\section*{Particle on a ring threaded by Aharonov--Bohm flux}

A particle of mass $M$ and charge $q\neq0$, confined to a circle of radius $R$ that encloses a magnetic flux $\Phi$, has the energy levels
\begin{equation}\label{eq:levels}
E_m=\varepsilon\,(m-f)^2,\qquad \varepsilon=\frac{\hbar^2}{2MR^2},\qquad f=\frac{q\Phi}{h},\qquad m=0,\pm1,\pm2,\dots
\end{equation}
The spectrum is periodic in $\Phi$ with period $\Phi_0=h/|q|$, and the level $m$ carries the current
\begin{equation}\label{eq:current}
I_m=-\frac{dE_m}{d\Phi}=\frac{q\hbar}{2\pi MR^2}\,(m-f).
\end{equation}
With $e>0$ the elementary charge, the period is $h/e$ for $|q|=e$ and $h/2e$ for a pair of electrons. Problems 1 to 4 prove these statements, Problems 5 and 6 carry them over to a condensate of pairs, and Problem 7 applies them to a model of an aluminium loop.

\paragraph{Premises and conventions.}
SI units are used. The particle is nonrelativistic and spinless, and the ring has no width, so that the azimuth $\varphi$ is the single coordinate. The ring lies in the plane $z=0$ with its centre on the $z$ axis, and $\varphi$ increases counterclockwise as seen from positive $z$. Flux is positive along $+z$, and current is positive in the direction of increasing $\varphi$. The magnetic field is static and classical. A prime denotes the derivative with respect to $\varphi$, and wave functions are normalised by $\int_0^{2\pi}|\psi|^2\,d\varphi=1$. In a gauge in which the vector potential is regular throughout space, $\psi$ and $\psi'$ have period $2\pi$.

\subsection*{Problem 1. The Hamiltonian and its levels}

The flux is confined to an infinite solenoid on the $z$ axis whose radius is smaller than $R$. Show that the Hamiltonian is
\begin{equation}\label{eq:H}
H=\varepsilon D^2,\qquad D=-i\frac{d}{d\varphi}-f,
\end{equation}
and that its eigenfunctions are
\begin{equation}\label{eq:psi}
\psi_m(\varphi)=\frac{e^{im\varphi}}{\sqrt{2\pi}},
\end{equation}
with the eigenvalues \eqref{eq:levels}. Show that the same holds in a uniform field $B$ along $z$, with $\Phi=\pi R^2B$.

\paragraph{Solution.}
Outside the solenoid, at distance $r$ from the axis, take a purely azimuthal vector potential
\begin{equation}\label{eq:A}
A_\varphi=\frac{\Phi}{2\pi r}.
\end{equation}
Its curl, $r^{-1}\,d(rA_\varphi)/dr$, vanishes, and its circulation around the ring is $\Phi$, as Stokes' theorem requires. By minimal coupling, the mechanical momentum along the ring is
\begin{equation}\label{eq:p}
p=-\frac{i\hbar}{R}\frac{d}{d\varphi}-\frac{q\Phi}{2\pi R}=\frac{\hbar}{R}\,D,
\end{equation}
where $h=2\pi\hbar$ has been used. The kinetic energy $p^2/2M$ is then \eqref{eq:H}.

For two periodic functions $u$ and $v$, an integration by parts gives
\begin{equation}
\int_0^{2\pi}\left[u^*Dv-(Du)^*v\right]d\varphi=-i\left[u^*v\right]_0^{2\pi}=0.
\end{equation}
Hence $D$ is Hermitian, and $\langle H\rangle=\varepsilon\int_0^{2\pi}|D\psi|^2\,d\varphi$ is not negative. The function $e^{im\varphi}$ is periodic when $m$ is an integer, and it obeys $D\psi_m=(m-f)\psi_m$. Applying $D$ twice gives $H\psi_m=\varepsilon(m-f)^2\psi_m$. The $\psi_m$ form the complete Fourier basis on the circle, so there are no further levels. The state $\psi_m$ has canonical angular momentum $\hbar m$ and mechanical angular momentum $Rp=\hbar(m-f)$. Its energy thus depends on the flux although the magnetic field vanishes at every point of the ring.

A uniform field has the potential $A_\varphi=Br/2$. On the ring this equals $BR/2=\Phi/(2\pi R)$ with $\Phi=\pi R^2B$, which is the value \eqref{eq:A} at $r=R$. The operator \eqref{eq:p} and the levels are therefore the same.

\subsection*{Problem 2. Removing the vector potential}

Let the tangential component of the vector potential on the ring be any smooth periodic function $A(\varphi)$ with circulation $\Phi$, and add a real, bounded, periodic potential energy $V(\varphi)$ that does not depend on the flux. Show that the eigenvalue problem is equivalent to
\begin{equation}\label{eq:free}
-\varepsilon\chi''+V\chi=E\chi
\end{equation}
with the twisted condition
\begin{equation}\label{eq:twist}
\chi(\varphi+2\pi)=e^{-2\pi if}\,\chi(\varphi).
\end{equation}
Recover \eqref{eq:levels} from these two equations for $V=0$.

\paragraph{Solution.}
Put $a(\varphi)=qRA(\varphi)/\hbar$. The Hamiltonian is $\varepsilon(-i\,d/d\varphi-a)^2+V$. Let $\varphi$ run over the real line and define
\begin{equation}
\theta(\varphi)=\int_0^\varphi a(s)\,ds,\qquad \psi=e^{i\theta}\chi .
\end{equation}
Since the circulation is $\int_0^{2\pi}AR\,d\varphi=\Phi$, the phase obeys $\theta(\varphi+2\pi)=\theta(\varphi)+2\pi f$. The product rule gives
\begin{equation}
\left(-i\frac{d}{d\varphi}-a\right)e^{i\theta}\chi=e^{i\theta}\left(-i\chi'\right).
\end{equation}
Using this identity twice and cancelling $e^{i\theta}$ yields \eqref{eq:free}. The periodicity of $\psi$ becomes
\begin{equation}
\chi(\varphi+2\pi)=e^{-i\theta(\varphi)-2\pi if}\,\psi(\varphi)=e^{-2\pi if}\,\chi(\varphi),
\end{equation}
which is \eqref{eq:twist}; differentiation gives the same condition for $\chi'$. Each step can be reversed, so the two problems are equivalent. The function $A(\varphi)$ enters the spectrum through its circulation alone.

The substitution is the gauge transformation $\mathbf A\to\mathbf A+\nabla\Lambda$, $\psi\to e^{iq\Lambda/\hbar}\psi$ with $\Lambda=-\hbar\theta/q$. This $\Lambda$ changes by $-\Phi$ in one turn, and for $\Phi\neq0$ the transformation is called singular because $\Lambda$ is not single-valued. The gradient of a single-valued function has zero circulation, so no such function can remove a vector potential that encloses flux.

For $V=0$ the energy is not negative, and we write $E=\varepsilon k^2$ with real $k$. The solution of \eqref{eq:free} is $\chi(\varphi)=\chi(0)\cos k\varphi+\chi'(0)\,k^{-1}\sin k\varphi$, so that
\begin{equation}
\begin{pmatrix}\chi(2\pi)\\ \chi'(2\pi)\end{pmatrix}
=W\begin{pmatrix}\chi(0)\\ \chi'(0)\end{pmatrix},\qquad
W=\begin{pmatrix}\cos2\pi k& k^{-1}\sin2\pi k\\ -k\sin2\pi k&\cos2\pi k\end{pmatrix},
\end{equation}
with the limit $k\to0$ understood at $E=0$. The twisted condition requires that $\lambda=e^{-2\pi if}$ be an eigenvalue of $W$:
\begin{equation}
\det(W-\lambda)=\lambda^2-2\lambda\cos2\pi k+1=2\lambda\left(\cos2\pi f-\cos2\pi k\right)=0 .
\end{equation}
The roots are $k=\pm(m-f)$ with integer $m$, and $E=\varepsilon k^2$ reproduces \eqref{eq:levels}. The eigenfunctions are $\chi_m=e^{i(m-f)\varphi}/\sqrt{2\pi}$.

\subsection*{Problem 3. Flux period, ground state and degeneracies}

Show that for any potential $V$ of Problem 2 the spectrum is an even function of $\Phi$ and repeats after $\Phi_0=h/|q|$. For $V=0$, show that the ground-state energy is
\begin{equation}\label{eq:ground}
E_{\mathrm g}(\Phi)=\varepsilon\,\min_{n\in\mathbb Z}\left(n-\frac{\Phi}{\Phi_0}\right)^2,
\end{equation}
that $\Phi_0$ is the smallest period, and that degeneracies occur if and only if $2\Phi/\Phi_0$ is an integer.

\paragraph{Solution.}
Equation \eqref{eq:free} does not contain the flux, and \eqref{eq:twist} contains it through $e^{-2\pi if}$. Adding $\Phi_0$ to $\Phi$ changes $f$ by $\pm1$ and leaves this factor unchanged, so the spectrum repeats. Because $V$ is real, the complex conjugate of a solution solves \eqref{eq:free} with the same energy, and it obeys \eqref{eq:twist} with $-f$ in place of $f$. The spectrum is therefore even in $\Phi$.

For $V=0$ these symmetries read
\begin{equation}
E_m(f+1)=E_{m-1}(f),\qquad E_m(-f)=E_{-m}(f).
\end{equation}
A branch of fixed $m$ is a parabola in the flux. The set of all branches is periodic because a shift by one period carries each parabola into its neighbour.

Since $f=\operatorname{sgn}(q)\,\Phi/\Phi_0$, the label $n=\operatorname{sgn}(q)\,m$ puts the levels in the form
\begin{equation}\label{eq:nform}
E=\varepsilon\left(n-\frac{\Phi}{\Phi_0}\right)^2
\end{equation}
for either sign of the charge. The lowest level has $n$ equal to the integer nearest to $\Phi/\Phi_0$, which proves \eqref{eq:ground}. This energy vanishes at integer multiples of $\Phi_0$, is positive between them, and reaches its maximum $\varepsilon/4$ halfway between them. Any period must carry zeros into zeros, so none is smaller than $\Phi_0$.

The difference of two levels is
\begin{equation}
E_m-E_{m'}=\varepsilon\,(m-m')(m+m'-2f),
\end{equation}
where $m'$ is a second integer label. Distinct states have equal energy if and only if $m+m'=2f$, which can be met if and only if $2f$ is an integer. At integer $f$ the ground state is single and every excited level is double. At half-integer $f$ every level is double. For $|f|\le1/2$ the gap above the state $m=0$ is $\varepsilon(1-2|f|)$.

\subsection*{Problem 4. The current of a level}

Show that a nondegenerate level of $H=\varepsilon D^2+V$ carries the current $I=-dE/d\Phi$, and that for $V=0$ each state $\psi_m$ carries the current \eqref{eq:current}. Show that the ground-state current for $V=0$ is the sawtooth
\begin{equation}\label{eq:saw}
I_{\mathrm g}=\frac{2\varepsilon}{\Phi_0}\left(n-\frac{\Phi}{\Phi_0}\right),\qquad \left|n-\frac{\Phi}{\Phi_0}\right|<\frac12,
\end{equation}
of amplitude $\varepsilon/\Phi_0=|q|\hbar/(4\pi MR^2)$.

\paragraph{Solution.}
By \eqref{eq:p} the operator of angular velocity is $p/(MR)=\hbar D/(MR^2)$. The charge per unit angle is $q|\psi|^2$, and the current that passes the point $\varphi$ is defined as
\begin{equation}\label{eq:Idef}
I(\varphi)=\frac{q\hbar}{MR^2}\operatorname{Re}(\psi^*D\psi)
=\frac{2q\varepsilon}{\hbar}\left[\operatorname{Im}(\psi^*\psi')-f|\psi|^2\right].
\end{equation}
To verify that this current conserves charge, use the Schr\"odinger equation $i\hbar\,\partial_t\psi=H\psi$ and $D^2\psi=-\psi''+2if\psi'+f^2\psi$. The real terms $V|\psi|^2$ and $f^2|\psi|^2$ drop out of the imaginary part, and
\begin{equation}
q\,\frac{\partial|\psi|^2}{\partial t}=\frac{2q}{\hbar}\operatorname{Im}(\psi^*H\psi)
=\frac{2q\varepsilon}{\hbar}\left[-\operatorname{Im}(\psi^*\psi'')+2f\operatorname{Re}(\psi^*\psi')\right]
=-\frac{\partial I}{\partial\varphi}.
\end{equation}
In a stationary state the left side vanishes. The current is then the same at every point and equals its average over the ring:
\begin{equation}\label{eq:Iavg}
I=\frac{1}{2\pi}\int_0^{2\pi}I(\varphi)\,d\varphi=\frac{2q\varepsilon}{h}\,\langle D\rangle .
\end{equation}

In the gauge \eqref{eq:A} the periodic boundary condition does not depend on $f$, so the Hellmann--Feynman theorem applies to a nondegenerate level. With $\partial H/\partial f=-2\varepsilon D$ and $df/d\Phi=q/h$ it gives
\begin{equation}
\frac{dE}{d\Phi}=\frac qh\left\langle\frac{\partial H}{\partial f}\right\rangle=-\frac{2q\varepsilon}{h}\,\langle D\rangle=-I .
\end{equation}

For $V=0$ the state $\psi_m$ has $\langle D\rangle=m-f$. Equation \eqref{eq:Iavg} then gives $I_m=2q\varepsilon(m-f)/h$, which is the right side of \eqref{eq:current} and equals $-dE_m/d\Phi$ by differentiation of \eqref{eq:levels}. This calculation follows one branch and holds at level crossings as well.

Differentiating \eqref{eq:nform} with $n$ the integer nearest to $\Phi/\Phi_0$ gives \eqref{eq:saw}. The ground-state current passes through zero at integer multiples of $\Phi_0$. Where the flux rises through a half-integer multiple, the ground state changes from $n$ to $n+1$ and the current jumps from $-\varepsilon/\Phi_0$ to $+\varepsilon/\Phi_0$. For $0<|\Phi|<\Phi_0/2$ the current and the flux have opposite signs, whatever the sign of $q$: the response is diamagnetic.

\subsection*{Problem 5. A condensate of pairs and its own flux}

A wire of cross-section $S$ and length $\ell=2\pi R$ is treated as a ring without width, with $V=0$. It contains $N=\rho S\ell$ pairs of density $\rho$, each of mass $M$ and charge $q=-2e$. Take as premises that all pairs occupy the same state $\psi_m$, and that neither $N$ nor any nonmagnetic interaction energy depends on $m$ or on the flux. The flux is a classical mean field,
\begin{equation}\label{eq:self}
\Phi=\Phi_{\mathrm x}+L_{\mathrm G}I,
\end{equation}
where $\Phi_{\mathrm x}$ is the applied flux, $L_{\mathrm G}>0$ the geometric self-inductance and $I$ the total current. With $n=-m$, show that the current and the energy of the branch $n$ are
\begin{equation}\label{eq:loop}
I=\frac{n\Phi_{\mathrm s}-\Phi_{\mathrm x}}{L},\qquad
U_n=\frac{(n\Phi_{\mathrm s}-\Phi_{\mathrm x})^2}{2L},
\end{equation}
where
\begin{equation}\label{eq:LK}
\Phi_{\mathrm s}=\frac{h}{2e},\qquad L=L_{\mathrm K}+L_{\mathrm G},\qquad L_{\mathrm K}=\frac{M\ell}{4e^2\rho S}.
\end{equation}

\paragraph{Solution.}
For $q=-2e$ the period $\Phi_0$ is $\Phi_{\mathrm s}$, and the label of \eqref{eq:nform} is $n=-m$. The kinetic energy of the $N$ pairs is
\begin{equation}
U_{\mathrm K}=N\varepsilon\left(n-\frac{\Phi}{\Phi_{\mathrm s}}\right)^2=\frac{(n\Phi_{\mathrm s}-\Phi)^2}{2L_{\mathrm K}},\qquad
L_{\mathrm K}=\frac{\Phi_{\mathrm s}^2}{2N\varepsilon}=\frac{M\ell^2}{4e^2N}.
\end{equation}
Inserting $N=\rho S\ell$ gives the kinetic inductance $L_{\mathrm K}$ of \eqref{eq:LK}. Each pair carries the current \eqref{eq:current}, so the total is $I=(n\Phi_{\mathrm s}-\Phi)/L_{\mathrm K}$, or
\begin{equation}\label{eq:fluxoid}
\Phi+L_{\mathrm K}I=n\Phi_{\mathrm s}.
\end{equation}
The left side, called the fluxoid, is an integer multiple of $h/2e$ because the wave function is single-valued. Substituting \eqref{eq:self} into \eqref{eq:fluxoid} gives the current in \eqref{eq:loop}.

By \eqref{eq:fluxoid} the kinetic energy is $L_{\mathrm K}I^2/2$. Adding the energy $L_{\mathrm G}I^2/2$ of the loop's own field gives $U_n=LI^2/2$, which is the energy in \eqref{eq:loop}. It obeys $I=-dU_n/d\Phi_{\mathrm x}$, so the relation between current and energy holds with the applied flux as the variable.

Replacing $\Phi_{\mathrm x}$ by $\Phi_{\mathrm x}+\Phi_{\mathrm s}$ and $n$ by $n+1$ leaves \eqref{eq:loop} unchanged. Self-inductance therefore preserves the period, while it reduces the current at given $n$ and $\Phi_{\mathrm x}$ by the factor $L_{\mathrm K}/L$. The total flux is
\begin{equation}
\Phi=\frac{L_{\mathrm K}\Phi_{\mathrm x}+L_{\mathrm G}\,n\Phi_{\mathrm s}}{L}.
\end{equation}
It tends to the applied flux as $L_{\mathrm G}/L_{\mathrm K}\to0$ and to the quantised value $n\Phi_{\mathrm s}$ as $L_{\mathrm K}/L_{\mathrm G}\to0$.

\subsection*{Problem 6. The onset temperature of the condensate}

Let the number of pairs now be variable. Describe them by a periodic order parameter $\Psi(\varphi)$, not normalised, and take as a premise the mean-field Ginzburg--Landau free energy
\begin{equation}\label{eq:GL}
\mathcal F=\int_0^{2\pi}\left[\Psi^*H\Psi+\alpha|\Psi|^2+\frac\beta2|\Psi|^4\right]d\varphi+\frac{(\Phi-\Phi_{\mathrm x})^2}{2L_{\mathrm G}} .
\end{equation}
Here $H$ is \eqref{eq:H} with $q=-2e$, the coefficient $\alpha=\alpha_0(T/T_0-1)$ depends on the temperature $T$, and $\alpha_0$, $\beta$ and $T_0$ are positive constants. Define the length $\xi$ by $\xi^2=\hbar^2/(2M\alpha_0)$ and let $\xi<2R$. Show that on cooling the state $\Psi=0$ loses its stability at
\begin{equation}\label{eq:Tc}
T_{\mathrm c}=T_0\left[1-\frac{\xi^2}{R^2}\min_{n\in\mathbb Z}\left(n-\frac{\Phi_{\mathrm x}}{\Phi_{\mathrm s}}\right)^2\right].
\end{equation}

\paragraph{Solution.}
At $\Psi=0$ the free energy is least for $\Phi=\Phi_{\mathrm x}$. Expand about this state with $\Psi=\sum_mc_m\psi_m$ and $\Phi=\Phi_{\mathrm x}+\delta\Phi$. The change of $H$ with the flux contributes terms of third and higher order in the $c_m$ and $\delta\Phi$, and the term in $\beta$ is of fourth order. By the orthonormality of the functions \eqref{eq:psi}, the part of second order is
\begin{equation}
\mathcal F_2=\sum_m\left[\alpha+E_m(\Phi_{\mathrm x})\right]|c_m|^2+\frac{(\delta\Phi)^2}{2L_{\mathrm G}} .
\end{equation}
If $\alpha+E_{\mathrm g}(\Phi_{\mathrm x})>0$, every coefficient is positive and $\Psi=0$ is a local minimum. If $\alpha+E_{\mathrm g}(\Phi_{\mathrm x})<0$, a small amplitude in the lowest state lowers the free energy. The threshold is therefore
\begin{equation}
\alpha_0\left(\frac{T_{\mathrm c}}{T_0}-1\right)+E_{\mathrm g}(\Phi_{\mathrm x})=0 .
\end{equation}
Inserting \eqref{eq:ground} and $\varepsilon/\alpha_0=\xi^2/R^2$ gives \eqref{eq:Tc}. The depression $T_0-T_{\mathrm c}$ is proportional to the ground-state energy of a single pair and has its period $h/2e$. The minimum in \eqref{eq:Tc} does not exceed $1/4$, so the premise $\xi<2R$ keeps $T_{\mathrm c}$ positive at every flux.

\subsection*{Problem 7. An aluminium loop}

An aluminium line of width $w=40$~nm and thickness $d=20$~nm is closed into a circle of radius $R=500$~nm and placed in a uniform field $B$ along $z$. Model it as a ring of pairs of charge $-2e$, with the current given by the lowest branch of Problem 5 and the onset temperature by Problem 6. The assumed parameters are a pair mass $M$ of 2 times the free-electron mass, a pair density $\rho=1$~nm$^{-3}$, an inductance $L_{\mathrm G}=2$~pH, a temperature $T_0=1.2$~K and a length $\xi=100$~nm. Results that contain any of these belong to the model and not to aluminium as a material.

Show that the period in the field, the amplitude of the current and the greatest depression of the onset temperature are
\begin{equation}\label{eq:final}
\Delta B=\frac{h}{2e\,\pi R^2},\qquad I_{\max}=\frac{\Phi_{\mathrm s}}{2L},\qquad \Delta T_{\max}=\frac{T_0\,\xi^2}{4R^2}.
\end{equation}
Evaluate them, and find the state of the loop at $B=1$, $2$, $3$ and $4$~mT.

\paragraph{Solution.}
By Problem 1 the applied flux is $\Phi_{\mathrm x}=\pi R^2B$. It advances by one period when $B$ advances by $\Phi_{\mathrm s}/(\pi R^2)$, which is the first formula of \eqref{eq:final}. On the lowest branch $|n-\Phi_{\mathrm x}/\Phi_{\mathrm s}|\le1/2$, and inserting the limiting value in \eqref{eq:loop} and \eqref{eq:Tc} gives the other two. The periods in flux and field are
\begin{equation}
\Phi_{\mathrm s}=2.068\ \mathrm{mT\,\mu m^2},\qquad \Delta B=2.63\ \mathrm{mT}.
\end{equation}

The energy scale of one pair is $\varepsilon=76.2$~neV. With $S=wd$ the loop holds $2.51$ million pairs, and \eqref{eq:LK} gives $L_{\mathrm K}=69.7$~pH and $L=71.7$~pH. Hence
\begin{equation}
I_{\max}=14.4\ \mu\mathrm A,\qquad \Delta T_{\max}=12\ \mathrm{mK}.
\end{equation}
Both extremes occur at odd multiples of $\Delta B/2$, where two branches cross at the energy $\Phi_{\mathrm s}^2/(8L)=46.5$~meV. The loop's own flux is greatest there, with magnitude $L_{\mathrm G}I_{\max}=0.0140\,\Phi_{\mathrm s}$.

At each given field, $n$ is the integer nearest to $\Phi_{\mathrm x}/\Phi_{\mathrm s}=B/\Delta B$, and \eqref{eq:loop} and \eqref{eq:Tc} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ (mT) & $\Phi_{\mathrm x}/\Phi_{\mathrm s}$ & $n$ & $I$ ($\mu$A) & $T_0-T_{\mathrm c}$ (mK)\\
\hline
$1$ & $0.380$ & 0 & $-11.0$ & $6.92$\\
$2$ & $0.760$ & 1 & $6.9$ & $2.77$\\
$3$ & $1.139$ & 1 & $-4.0$ & $0.93$\\
$4$ & $1.519$ & 2 & $13.9$ & $11.09$\\
\hline
\end{tabular}
\end{center}

Between the first two fields the current reverses by a jump, at $\Delta B/2=1.32$~mT, where the lowest branch changes from $n=0$ to $n=1$. Between the second and third it passes continuously through zero, at $B=\Delta B$, where $T_{\mathrm c}$ returns to $T_0$. Between the third and fourth it jumps again, at $3\Delta B/2=3.95$~mT.

The four tabulated currents are compared in the figure with the current of the lowest branch as a continuous function of $B$, for $R=500$~nm and $L=71.7$~pH. They lie on a sawtooth of period $\Delta B=2.63$~mT and amplitude $I_{\max}=14.4\ \mu\mathrm A$, whose falling segments belong, from left to right, to $n=0$, $1$ and $2$. The point at $B=4$~mT lies just beyond the second jump, so its current is close to $I_{\max}$.

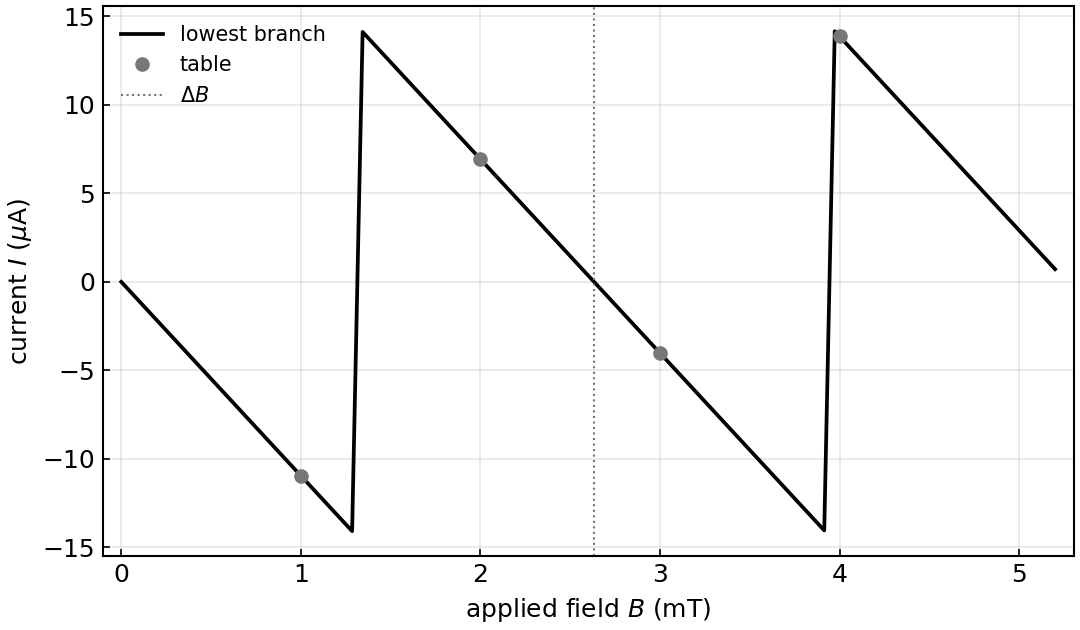

The period $\Delta B$ contains none of the parameters $M$, $\rho$, $L_{\mathrm G}$, $T_0$ and $\xi$; it is fixed by the enclosed area and the charge of the carrier. A particle of charge $-e$ on the same circle has the flux period $h/e$ and the field period $5.27$~mT. The pair charge halves these to $h/2e$ and $2.63$~mT.